# How does the arsenic dose of a spin-on silica film follow from the spin speed?

I want to use an arsenic-doped silica sol, spun onto a silicon wafer, as the source for a buried layer. The formula I have for the dry thickness is

$$h_f=x_0\left[\frac{3\eta_0 e}{2\rho\omega^2(1-x_0)}\right]^{1/3}.$$

Here $x_0$ is the initial nonvolatile volume fraction, $\eta_0$ the viscosity of the sol, $\rho$ its density, $e$ the evaporation velocity of the solvent and $\omega$ the angular speed.

Where does this come from, in particular the factor $1-x_0$? Flow and evaporation act at the same time, so do I have to assume that one stops when the other starts? And how can the dose scale as $\omega^{-1/2}$ when the formula shows $\omega^{-2/3}$? I would like a derivation with its premises and one worked example.

---

## Answer

Outflow removes arsenic and solvent together, at a rate proportional to the cube of the film thickness. Evaporation removes solvent and leaves the arsenic behind, at a rate independent of thickness. In the crossover approximation, the dose is the arsenic in a layer of the original sol at the thickness where its two solvent losses would be equal.

I will first obtain your formula from an abrupt switch between the two mechanisms, and then solve the same equations with both acting together. The second calculation identifies the viscosity law for which the factor is $1-x_0$. The exponent $-1/2$ then follows from the dependence of $e$ on $\omega$.

### 1. Premises and notation

Let $r$ be the distance from the axis, $z$ the height above the wafer and $h(t)$ the thickness of the wet film. The angular speed is in radians per second, so $\omega=2\pi f$ for $f$ revolutions per second.

- **P1. Wafer.** The wafer is flat and horizontal, and it turns at constant $\omega$ until the solvent is gone. At $t=0$ the film has uniform thickness $h_0$ and uniform composition. Liquid leaves freely at the rim.
- **P2. Liquid.** The sol is an incompressible Newtonian mixture of one solvent and a nonvolatile part, the silica with its arsenic. The volumes add, and both parts have the density $\rho$. The nonvolatile volume fraction $x$ starts at $x_0$, with $0<x_0<1$, and mixing keeps it uniform across the thickness. The viscosity is a function $\eta(x)$, with $\eta_0=\eta(x_0)$. The dry film is the pore-free state $x=1$.
- **P3. Flow.** The film is thin compared with the wafer radius. In the rotating frame the viscous force balances the centrifugal force, and the remaining inertial terms and the Coriolis force are dropped. The liquid does not slip on the wafer, and the gas exerts no shear on it.
- **P4. Evaporation.** While solvent remains, a volume $e$ of it evaporates per unit area and time. This velocity is independent of $r$, $h$ and $x$, but it may depend on $\omega$.
- **P5. Dopant.** The nonvolatile part contains $N_d$ arsenic atoms per unit of its own volume. During the spin the arsenic neither evaporates nor enters the wafer.

### 2. Outflow and the two balances

In a film of uniform thickness the surface is flat and the hydrostatic pressure does not depend on $r$. By P3 the radial velocity $v$ then obeys

$$\eta\,\frac{\partial^2 v}{\partial z^2}=-\rho\omega^2 r,\qquad v\big|_{z=0}=0,\qquad \frac{\partial v}{\partial z}\bigg|_{z=h}=0 .$$

The viscosity does not depend on $z$, by P2. One integration with the stress-free condition gives $\partial v/\partial z=\rho\omega^2r(h-z)/\eta$. A second integration with the no-slip condition gives

$$v=\frac{\rho\omega^2 r}{\eta}\left(hz-\frac{z^2}{2}\right).\tag{1}$$

The volume flowing outward per unit time and unit length of circumference is

$$q=\int_0^h v\,dz=\frac{\rho\omega^2 r h^3}{3\eta}.$$

A ring between $r$ and $r+dr$ has area $2\pi r\,dr$ and loses the volume $d(2\pi rq)$ per unit time. The loss per unit area by outflow is therefore

$$F=\frac1r\frac{\partial (rq)}{\partial r}=\frac{2\rho\omega^2h^3}{3\eta}.\tag{2}$$

Neither $F$ nor $e$ contains $r$. A film that starts uniform thus stays uniform, and the problem reduces to ordinary differential equations in time.

Now split the thickness into the nonvolatile volume per unit area, $S=xh$, and the solvent volume per unit area, $L=(1-x)h$. Because the composition is uniform across the film, the outflow carries the two parts in the ratio $x:(1-x)$. Evaporation adds a loss to the solvent balance and none to the other:

$$\frac{dS}{dt}=-xF,\qquad \frac{dL}{dt}=-(1-x)F-e .\tag{3}$$

Adding the two equations gives the rate of change of $h=S+L$. The quotient rule for $x=S/h$ then gives

$$\frac{dh}{dt}=-F-e,\qquad \frac{dx}{dt}=\frac{-xF+x(F+e)}{h}=\frac{xe}{h}.\tag{4}$$

The outflow has cancelled from the equation for $x$: evaporation is what concentrates the sol, and outflow is what removes the nonvolatile part. The dry thickness $h_f$ is the value of $S$ when $x$ reaches 1.

### 3. The crossover construction

The solvent balance in (3) contains two losses. The construction adds one rule to the premises: at each moment, keep the mechanism that removes more solvent and drop the other.

**Flow stage.** While the film is thick, drop $e$. By (4) the composition stays at $x_0$, so the viscosity stays at $\eta_0$. The thickness obeys $dh/dt=-2\rho\omega^2h^3/(3\eta_0)$, which is the same as $d(h^{-2})/dt=4\rho\omega^2/(3\eta_0)$. Hence

$$h(t)=\left(\frac1{h_0^2}+\frac{4\rho\omega^2t}{3\eta_0}\right)^{-1/2}.\tag{5}$$

This tends to zero, so outflow by itself sets no final thickness.

**Crossover.** The solvent loss by outflow, $(1-x_0)F$, falls as $h^3$, while $e$ stays fixed. The two are equal at the thickness $h_c$ defined by

$$(1-x_0)\,\frac{2\rho\omega^2h_c^3}{3\eta_0}=e,\qquad h_c=\left[\frac{3\eta_0e}{2\rho\omega^2(1-x_0)}\right]^{1/3}.\tag{6}$$

A flow stage exists provided $h_0>h_c$. The factor $1-x_0$ appears because that is the share of solvent in the outflowing liquid.

**Evaporation stage.** Below $h_c$, drop $F$. By (3), $S$ now keeps the value $x_0h_c$ that it had at the crossover, while the solvent evaporates. The dry thickness is

$$\boxed{\,h_f=x_0h_c=x_0\left[\frac{3\eta_0e}{2\rho\omega^2(1-x_0)}\right]^{1/3}}\tag{7}$$

This is your formula. The initial thickness has dropped out: by (5), a thicker start lengthens the flow stage, but that stage ends at the same $h_c$.

The factor $1-x_0$ rests so far on the chosen rule. Comparing $e$ with the total outflow $F$ would have given the same expression without it. To fix the factor from the balances themselves, we have to keep both mechanisms.

### 4. Flow and evaporation together

By (4), $dx/dt\ge x_0e/h_0>0$. The fraction $x$ therefore rises monotonically, reaches 1 in a finite time and can replace $t$ as the independent variable. Divide $dS/dt$ by $dx/dt$, insert (2), and use $h=S/x$:

$$\frac{dS}{dx}=-\frac{Fh}{e}=-\frac{2\rho\omega^2}{3e}\,\frac{S^4}{\eta(x)\,x^4}.\tag{8}$$

This equation separates for any viscosity law. Multiplying by $-3S^{-4}$ turns the left side into $d(S^{-3})/dx$. Integration from the initial state, $S=x_0h_0$ at $x=x_0$, gives

$$\frac1{S(x)^3}=\frac1{(x_0h_0)^3}+\frac{2\rho\omega^2}{e}\int_{x_0}^{x}\frac{dx'}{\eta(x')\,x'^4}.\tag{9}$$

Set $x=1$, and define a pure number $J$ and a length $h_\infty$ by

$$J=3x_0^3\int_{x_0}^1\frac{\eta_0}{\eta(x)}\,\frac{dx}{x^4},\qquad h_\infty=x_0\left[\frac{3\eta_0e}{2\rho\omega^2J}\right]^{1/3}.\tag{10}$$

The last term of (9) is then $h_\infty^{-3}$, so that

$$h_f=h_\infty\left[1+\left(\frac{h_\infty}{x_0h_0}\right)^3\right]^{-1/3}.\tag{11}$$

I will call the condition $(h_\infty/x_0h_0)^3\ll1$ a *thick start*. Under it, $h_f$ reduces to $h_\infty$, which is (7) with $J$ in place of $1-x_0$. The whole effect of the thickening of the sol is contained in $J$, and $J$ depends on neither $\omega$ nor $e$.

**Constant viscosity.** For $\eta=\eta_0$ the integral in (10) is $(x_0^{-3}-1)/3$, so $J=1-x_0^3$. Since $1-x_0^3=(1-x_0)(1+x_0+x_0^2)$, the thickness for a thick start is that of (7) multiplied by $(1+x_0+x_0^2)^{-1/3}$. Any law with $\eta(x)\ge\eta_0$ has an integrand no larger than this one. By (9), a sol that obeys P1–P5 and thickens as it dries therefore leaves a film at least as thick as a constant-viscosity sol with the same $h_0$, $x_0$, $\eta_0$, $\rho$, $\omega$ and $e$.

**A sol that gels.** Take as a model a viscosity that diverges at a gel fraction $x_g$, with $x_0<x_g\le1$:

$$\eta(x)=\eta_0\left(\frac{x_g-x_0}{x_g-x}\right)^2\quad\text{for }x<x_g .\tag{12}$$

Beyond $x_g$ set $1/\eta=0$, so that the film no longer flows but continues to dry. The integral follows from the identity

$$\frac{d}{dx}\left(\frac{x_g-x}{x}\right)^3=-\frac{3x_g(x_g-x)^2}{x^4},$$

which gives

$$J=\frac{3x_0^3}{(x_g-x_0)^2}\cdot\frac{(x_g-x_0)^3}{3x_g\,x_0^3}=1-\frac{x_0}{x_g}.\tag{13}$$

For $x_g=1$ this is $J=1-x_0$. **Equation (7) is thus the thick-start solution of the full balances, with no switch, for a viscosity proportional to $(1-x)^{-2}$.**

The converse holds too. Suppose that a single differentiable curve $\eta(x)$ gives $J=1-x_0$ for every starting composition. By (10) this means

$$\int_{x_0}^1\frac{dx}{\eta(x)\,x^4}=\frac{1-x_0}{3\,\eta(x_0)\,x_0^3}.$$

Differentiate with respect to $x_0$ and multiply by $3\eta(x_0)x_0^4$:

$$-3=-3+2x_0-x_0(1-x_0)\,\frac{\eta'(x_0)}{\eta(x_0)}.$$

Hence $\eta'/\eta=2/(1-x_0)$, which integrates to $\eta(x)\propto(1-x)^{-2}$.

**Drying time.** P1 requires the spin to last until the solvent is gone, and the same solution says how long that is. Take $x_g=1$ and a thick start. Let $y=(1-x)/x$, with initial value $y_0$, and let $u=y/y_0$, which runs from 1 to 0. Equation (9) and the identity above give

$$S=h_f\,(1-u^3)^{-1/3}.$$

From (4), $dt=S\,dx/(ex^2)=-y_0S\,du/e$. With $y_0h_f=(1-x_0)h_c$, the drying time is

$$t_d=\frac{(1-x_0)h_c}{e}\int_0^1\frac{du}{(1-u^3)^{1/3}}=\frac{2\pi}{3\sqrt3}\,\frac{(1-x_0)h_c}{e}.\tag{14}$$

Substituting for $u^3$ turns the integral into the beta function $\tfrac13B(\tfrac13,\tfrac23)$, and Euler's reflection formula gives this as $\pi/[3\sin(\pi/3)]$. For finite $h_0$, equation (9) makes $S$ smaller at every $x$, so (14) is an upper bound on the drying time for this viscosity law.

### 5. Why the evaporation velocity grows as the square root of the speed

Add one premise, about the gas.

- **P6. Vapour transport.** The gas above the film is in the steady laminar von Kármán flow over a rigid rotating disc, with kinematic viscosity $\nu$. The solvent vapour is dilute, has diffusivity $D$ and does not alter this flow. Its mass concentration is $c_s$ at the film surface and $c_\infty<c_s$ far away, both independent of $r$, $x$ and $\omega$.

Let $Z$ be the height above the film surface. In the von Kármán solution the axial gas velocity is

$$w=\sqrt{\nu\omega}\;H(\zeta),\qquad \zeta=Z\sqrt{\omega/\nu}.$$

The function $H$ contains neither $r$ nor $\omega$. It vanishes at the disc and tends to a negative constant far from it, where gas is drawn toward the disc.

The boundary values of the concentration $c$ do not depend on $r$, so we can take $c$ as a function of $Z$ alone. The steady convection–diffusion equation is then $w\,dc/dZ=D\,d^2c/dZ^2$. In terms of $\zeta$ it reads

$$\frac{d^2c}{d\zeta^2}=\frac{\nu}{D}\,H(\zeta)\,\frac{dc}{d\zeta},$$

and the speed has disappeared from it. Integrating once, and then again from the surface to infinity, gives

$$c_\infty-c_s=G\,\frac{dc}{d\zeta}\bigg|_{0},\qquad G=\int_0^\infty\exp\left[\frac{\nu}{D}\int_0^\zeta H(\zeta')\,d\zeta'\right]d\zeta .$$

The number $G$ is finite because $H$ tends to a negative constant, and it is fixed by the ratio $\nu/D$. By Fick's law the mass flux leaving the surface is $-D\,dc/dZ$. Dividing by the liquid density converts it to a volume flux:

$$e=\frac{D\,(c_s-c_\infty)}{\rho\,G}\sqrt{\frac{\omega}{\nu}}=e_r\left(\frac{\omega}{\omega_r}\right)^{1/2}.\tag{15}$$

Here $e_r$ is the value at any chosen reference speed $\omega_r$. The result is independent of $r$, $h$ and $x$, as P4 requires.

### 6. The available dose

By P5 the film holds $N_dS$ arsenic atoms per unit area at every moment. The available dose $Q$ is this number for the dry film. With (7),

$$\boxed{\,Q=N_dh_f=N_d\,x_0\left[\frac{3\eta_0e}{2\rho\omega^2(1-x_0)}\right]^{1/3}}\tag{16}$$

The product $N_dx_0$ is the arsenic concentration of the liquid as dispensed. The dose is therefore the arsenic content of a layer of the original sol of thickness $h_c$.

If $e\propto\omega^m$, the bracket varies as $\omega^{m-2}$, and so $Q\propto\omega^{(m-2)/3}$. The exponent $-2/3$ that you read from the formula is the case $m=0$, in which the evaporation velocity is held fixed. Under P6, equation (15) gives $m=1/2$, and the exponent is $-2/3+1/6=-1/2$:

$$\boxed{\,Q(\omega)=Q(\omega_r)\left(\frac{\omega}{\omega_r}\right)^{-1/2}}\tag{17}$$

Faster spinning strengthens the outflow, but it also speeds up the evaporation that ends the outflow, and the second effect cancels a quarter of the exponent due to the first.

Equation (16) rests on P1–P5, together with either the crossover rule and $h_0>h_c$, or a thick start and the law (12) with $x_g=1$. For another viscosity law and a thick start, replace $1-x_0$ by $J$. Equation (17) needs P6 in addition. It holds for every such law, because $J$ does not contain $\omega$.

Conservation of arsenic has two further consequences. A bake that shrinks the film without loss of arsenic raises the concentration by the factor by which it lowers the thickness, and leaves $Q$ unchanged. And if the film is the sole source, the dose that enters the silicon during the anneal cannot exceed $Q$. A buried layer with a target dose $Q_t$ requires the anneal to transfer the fraction $Q_t/Q$.

### 7. Worked example: an arsenic-doped silica sol for a buried layer

Take a model sol with the following assumed parameters. All the results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Nonvolatile volume fraction $x_0$ | 0.1 |
| Initial viscosity $\eta_0$ | 0.002 Pa s |
| Density $\rho$ | 1000 kg/m³ |
| Evaporation velocity $e_r$ at 50 revolutions per second | 1 µm/s |
| Arsenic concentration $N_d$ in the dry film | 2 × 10²¹ cm⁻³ |
| Initial wet thickness $h_0$ | 20 µm |

Spin the wafer at 50 revolutions per second, so that $\omega$ is 314 rad/s. Let the target dose of the buried layer be 5 × 10¹⁵ cm⁻².

Equation (6) puts the crossover at a wet thickness of 3.23 µm. By (7) the dry film is 323 nm thick, and by (16) the available dose is **6.46 × 10¹⁶ cm⁻²**. For the law (12) with $x_g=1$, equation (14) shows that the spin has to last at most 3.5 s to dry the film.

Keeping the finite initial thickness through (11) lowers the dose by 0.14 %. The viscosity law enters through $J$. For a thick start, a constant viscosity gives 6.24 × 10¹⁶ cm⁻², which is 3.4 % below the crossover value. The law (12) with an assumed gel fraction of 0.5 gives 6.72 × 10¹⁶ cm⁻², which is 4.0 % above it.

Returning to (16) and scaling $e$ by (15), we find at half and twice the speed:

| $f$ (rev/s) | $e$ (µm/s) | $h_c$ (µm) | $h_f$ (nm) | $Q$ (cm⁻²) | $Q_t/Q$ (%) |
|---|---|---|---|---|---|
| 25 | 0.707 | 4.57 | 457 | 9.14 × 10¹⁶ | 5.47 |
| 50 | 1.00 | 3.23 | 323 | 6.46 × 10¹⁶ | 7.73 |
| 100 | 1.41 | 2.29 | 229 | 4.57 × 10¹⁶ | 10.9 |

The fourfold increase in speed from the first row to the last halves the dose, as (17) requires. At all three speeds the model film holds more arsenic than the target. At 50 revolutions per second, the anneal has to move 7.73 % of it into the silicon to form the buried layer.

How much does the speed dependence of evaporation change the dose? The figure shows (16) against $f$ on logarithmic axes for the model sol, once with $e$ scaled by (15) and once with $e$ held at 1 µm/s, which gives straight lines of slope $-1/2$ and $-2/3$. They cross at the reference speed of 50 revolutions per second: above it, faster evaporation ends the outflow at a greater thickness and leaves more arsenic than a fixed $e$ would, while below it, slower evaporation leaves less.

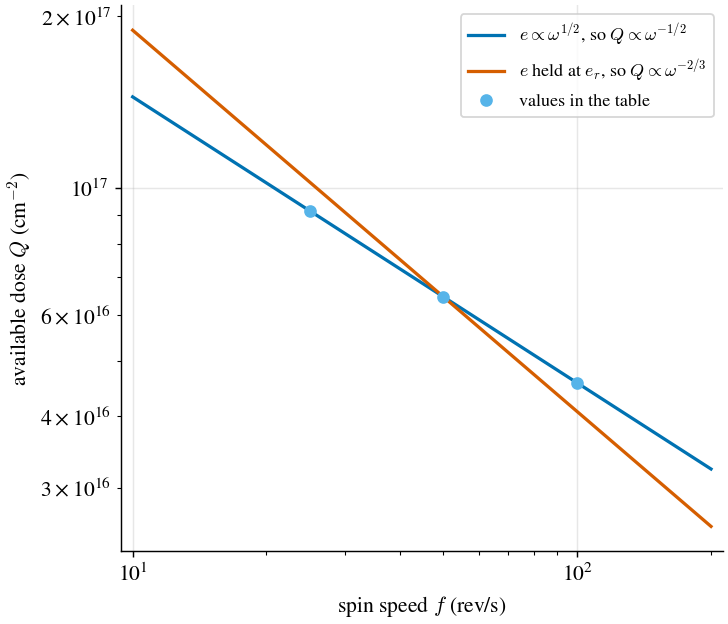

